**The charge-sheet current of a long-channel MOSFET**

An n-channel transistor lies on a uniformly doped p-type substrate with acceptor density NA. The coordinate y runs along the channel from the source (y = 0) to the drain (y = L), x runs into the silicon, and W is the channel width. All potentials are measured from the neutral bulk, and the source is tied to the bulk. The drain current ID counts as positive when it enters the drain terminal.

Symbols used throughout:
- ψ is the surface potential, with values ψ0 at the source end and ψL at the drain end.
- U = VG − VFB is the gate voltage beyond flat band, with U > 0.
- Cox is the oxide capacitance per area, εs the permittivity of silicon, q the elementary charge, and φt = kT/q.
- γ = √(2qεsNA)/Cox is the body coefficient, with unit √V.
- D(f) = f(ψL) − f(ψ0) is the drain value minus the source value.

Premises: the potential varies so slowly along y that the charge at each y follows from a one-dimensional problem in x; the mobility μ is constant; the electrons form a sheet of zero thickness at the surface; the charge at the oxide interface does not depend on ψ; no current flows through the oxide, and carriers are neither generated nor recombined in the channel.

**Problem 1. The charge left for the electrons**

Find the electron charge per area |Qi| as a function of ψ. Treat the silicon below the sheet as depleted of holes down to a depth w.

*Pause and predict:* the gate charge is balanced by two charges in the silicon. Which of them can be written down from ψ alone?

**Solution.** It is the acceptor charge. In the depleted layer the field falls linearly with depth, E(x) = qNA(w − x)/εs. Its integral from 0 to w is the surface potential:

ψ = qNAw²/(2εs).

The acceptor charge per area has the magnitude |Qb| = qNAw. Eliminating w gives

|Qb| = √(2qεsNAψ) = γCox√ψ.

The gate voltage beyond flat band divides between oxide and silicon. The oxide part is U − ψ, and it holds the charge Cox(U − ψ) = |Qi| + |Qb|. Therefore

|Qi| = Cox(U − ψ − γ√ψ).

The abbreviation Θ(ψ) = |Qi|/Cox = U − ψ − γ√ψ, a voltage, will save writing. It falls as ψ rises, because both subtracted terms grow.

**Problem 2. A current from end values**

Write the current at a point y as drift plus diffusion, and remove the unknown profile ψ(y).

*Pause and predict:* electrons move toward the drain. If |Qi| decreases toward the drain, does diffusion help or oppose the drift current?

**Solution.** It helps, since electrons diffuse toward lower density. To fix the signs, start from the conventional current in the +y direction. With the Einstein relation, the diffusivity is μφt, and with the field −dψ/dy this current is

Iy = μW(−|Qi| dψ/dy + φt d|Qi|/dy).

A current entering at the drain flows toward −y, so ID = −Iy:

ID = μW(|Qi| dψ/dy − φt d|Qi|/dy).

In the steady state, ID is the same at every y. Integrating from 0 to L turns the left side into ID·L. On the right, each term becomes an integral over its own variable. With β = μCoxW/L,

ID = β ∫ Θ dψ − βφt D(Θ),

where the integral runs from ψ0 to ψL. The profile ψ(y) has dropped out. The two terms are called Idrift and Idiff. By their construction they are averages over the channel length of the local drift and diffusion currents.

**Problem 3. The drift term**

Evaluate Idrift.

*Pause and predict:* Θ contains a constant, a linear term and a square root. Which powers of ψ will appear after integration?

**Solution.** The powers are 1, 2 and 3/2. Term by term,

∫ U dψ = U D(ψ),
∫ ψ dψ = ½ D(ψ²),
∫ γ√ψ dψ = (2/3)γ D(ψ^(3/2)).

Hence

Idrift = β[(VG − VFB) D(ψ) − ½ D(ψ²) − (2/3)γ D(ψ^(3/2))].

**Problem 4. The diffusion term and the sum**

Evaluate Idiff, then show that ID rises with ψL as long as |Qi| is not negative.

*Pause and predict:* does the gate voltage appear explicitly in Idiff?

**Solution.** It does not. U is the same at both ends, so it cancels in the difference:

D(Θ) = −D(ψ) − γ D(√ψ).

The minus sign in front of the diffusion term makes the result positive for ψL > ψ0:

Idiff = βφt[D(ψ) + γ D(√ψ)].

The gate voltage still acts through ψ0 and ψL. The sum of both parts is the Brews charge-sheet current. It can be written as ID = β D(G) with a single function

G(ψ) = (U + φt)ψ − ½ψ² − (2/3)γψ^(3/2) + φtγ√ψ.

Its derivative is

G′(ψ) = Θ(ψ) + φt[1 + γ/(2√ψ)].

The second term is positive, and the first is not negative when |Qi| ≥ 0. So G grows with ψ, and ID grows with ψL.

**Problem 5. The potential along the channel**

Recover the profile that was eliminated in Problem 2. Decide whether the point where ψ has reached the mean of ψ0 and ψL lies nearer to the source or to the drain.

*Pause and predict:* the current is the same everywhere, while the electron charge thins out toward the drain. What must the slope of ψ do?

**Solution.** Integrate the current law from the source to y instead of to L. This gives ID·y/L = β[G(ψ) − G(ψ0)]. Dividing by the full current,

y/L = [G(ψ) − G(ψ0)] / [G(ψL) − G(ψ0)].

The second derivative is

G″(ψ) = −1 − γ/(2√ψ) − φtγ/(4ψ^(3/2)),

which is negative. G′ therefore falls toward the drain. Since the local current is μWCoxG′ dψ/dy, the slope dψ/dy must rise. A concave function also lies above its chord, so at the mean potential G has covered more than half of its total change. That point has y/L > ½ and lies nearer to the drain.

The local share of diffusion in the current is

φt[1 + γ/(2√ψ)] / G′(ψ).

**Problem 6. The end values**

Find an equation for ψ0 and ψL. Use Boltzmann statistics and let V be the separation of the electron quasi-Fermi potential from its bulk value, constant in depth, with V = 0 at the source and V = VD at the drain.

*Pause and predict:* the electron charge was obtained above as a remainder. What second relation can tie ψ to V?

**Solution.** Poisson's equation for the total charge does it. With φF = φt ln(NA/ni), where ni is the intrinsic density, the electron density at a local potential φ is

n = NA exp[(φ − 2φF − V)/φt].

Holes are left out where φ > 0, as in Problem 1. Multiplying Poisson's equation by dφ/dx and integrating from the depletion edge, where potential and field vanish, gives the surface field Es:

Es² = (2qNA/εs){ψ + φt[exp(ψ/φt) − 1] exp[−(2φF + V)/φt]}.

The total silicon charge εsEs equals the charge Cox(U − ψ) on the oxide. So

U − ψ = γ √{ψ + φt[exp(ψ/φt) − 1] exp[−(2φF + V)/φt]}.

The charge-sheet model takes ψ from this equation and subtracts the acceptor charge of Problem 1 to obtain |Qi|.

The left side falls with ψ and the right side rises. At ψ = 0 the left side is larger, and at ψ = U the right side is larger. There is one root between 0 and U.

*Pause and predict:* what happens to ψL when VD grows without limit?

A larger V lowers the right side, so the root moves up. The exponential term is positive, which keeps the root below the value ψm where U = ψm + γ√ψm. This is a quadratic equation in √ψm, with the solution

ψm = [√(U + γ²/4) − γ/2]².

As V grows without limit, the exponential term vanishes and ψL tends to ψm. The current then tends to its saturation value, β[G(ψm) − G(ψ0)]. The bound ψ < ψm also guarantees |Qi| > 0, which Problem 4 needed.

**Problem 7. A silicon transistor in strong inversion**

A silicon n-channel transistor at 300 K has NA = 10¹⁵ cm⁻³, a SiO₂ layer of 50 nm and W/L = 10. Find its current at VG = 2 V and VD = 1 V.

The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The remaining data are assumed parameters of a model device: relative oxide permittivity 3.9, intrinsic density 10¹⁰ cm⁻³, flat-band voltage −0.5 V and mobility 600 cm²/(V s). The currents below are therefore those of the model.

*Pause and predict:* with VD = 1 V, will ψL − ψ0 be larger or smaller than VD?

**Solution.** First the device constants:
- φt = 0.0259 V
- Cox = 6.91 × 10⁻⁸ F/cm²
- γ = 0.264 √V
- 2φF = 0.595 V
- β = 4.14 × 10⁻⁴ A/V²

With U = 2.50 V, the equation of Problem 6 gives

ψ0 = 0.7860 V and ψL = 1.739 V.

Their difference is 0.9525 V, smaller than VD. Since ψ0 exceeds 2φF, the source end is in strong inversion. The two current formulas now yield

Idrift = 3.72 × 10⁻⁴ A,
Idiff = 1.14 × 10⁻⁵ A,
ID = 3.84 × 10⁻⁴ A.

Diffusion supplies 2.98 % of the total. This is the average over the channel. The local share from Problem 5 is 1.97 % at the source end and 6.43 % at the drain end, where less electron charge is left to drift.

The mean of the two end potentials is reached at y/L = 0.637, beyond the middle of the channel, as Problem 5 requires.

For saturation, ψm = 2.116 V. The limiting current is 4.20 × 10⁻⁴ A, so the chosen drain voltage gives 91.3 % of it.

**Problem 8. The same transistor in weak inversion**

Lower the gate voltage to 0.2 V and keep VD = 1 V. Which part of the current dominates now?

*Pause and predict:* compare the two mechanisms before calculating. Drift needs a difference in ψ. Diffusion needs a difference in |Qi|.

**Solution.** A bound settles the comparison. Since Θ falls from source to drain, the drift integral is smaller than Θ(ψ0) D(ψ). The diffusion term is φt[Θ(ψ0) − Θ(ψL)]. Hence

Idrift/Idiff < [D(ψ)/φt] · Θ(ψ0)/[Θ(ψ0) − Θ(ψL)].

The gate equation gives ψ0 = 0.5112 V. It lies between φF and 2φF, the range of weak inversion at the source, where V = 0. The two end values differ by D(ψ) = 1.56 × 10⁻⁴ V, although the drain voltage is 1 V. The bound on the ratio is 0.00602, so diffusion dominates.

The full formulas give

Idrift = 5.95 × 10⁻¹² A,
Idiff = 1.98 × 10⁻⁹ A,
ID = 1.98 × 10⁻⁹ A.

The ratio of drift to diffusion is 0.00301, which respects the bound. The same two expressions thus describe a current carried mainly by drift at the higher gate voltage and mainly by diffusion at the lower one. The change enters through the end values ψ0 and ψL and through U.

How does the current pass from diffusion to drift as the gate voltage rises? The plot shows Idrift and Idiff against VG for the same transistor, with VD = 1 V held fixed. Drift starts far below diffusion but climbs more steeply, so the curves cross, and beyond the crossing drift is the larger part.

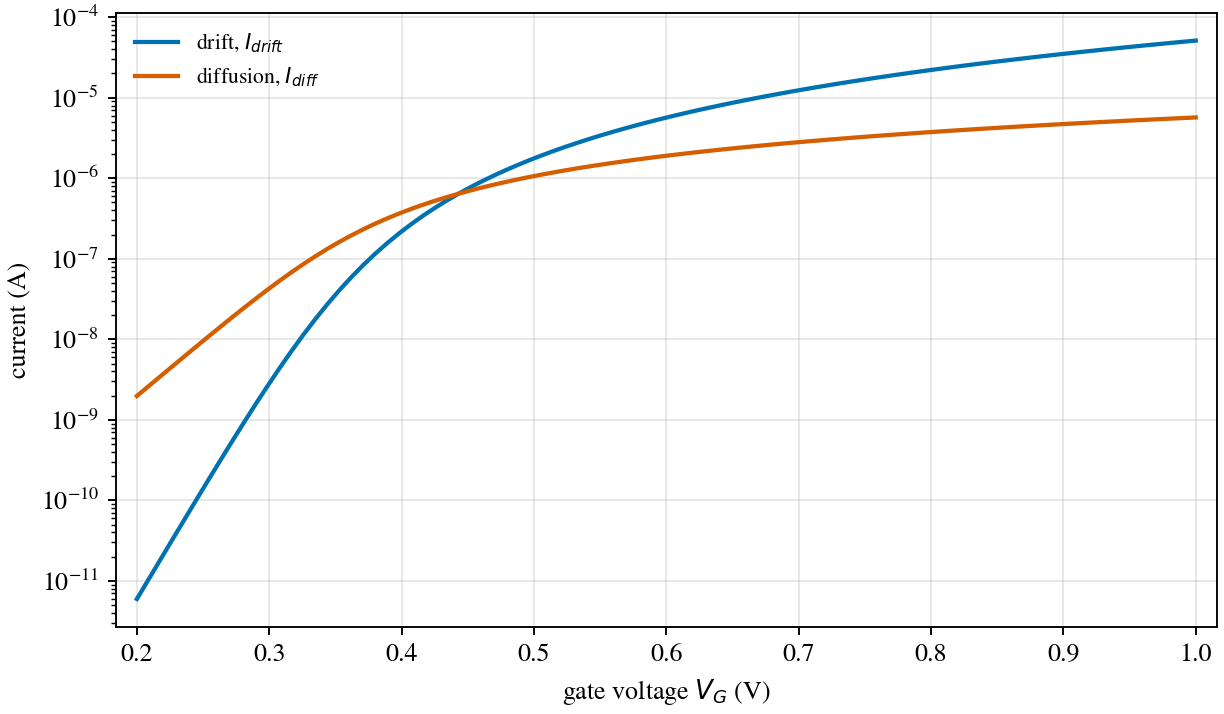

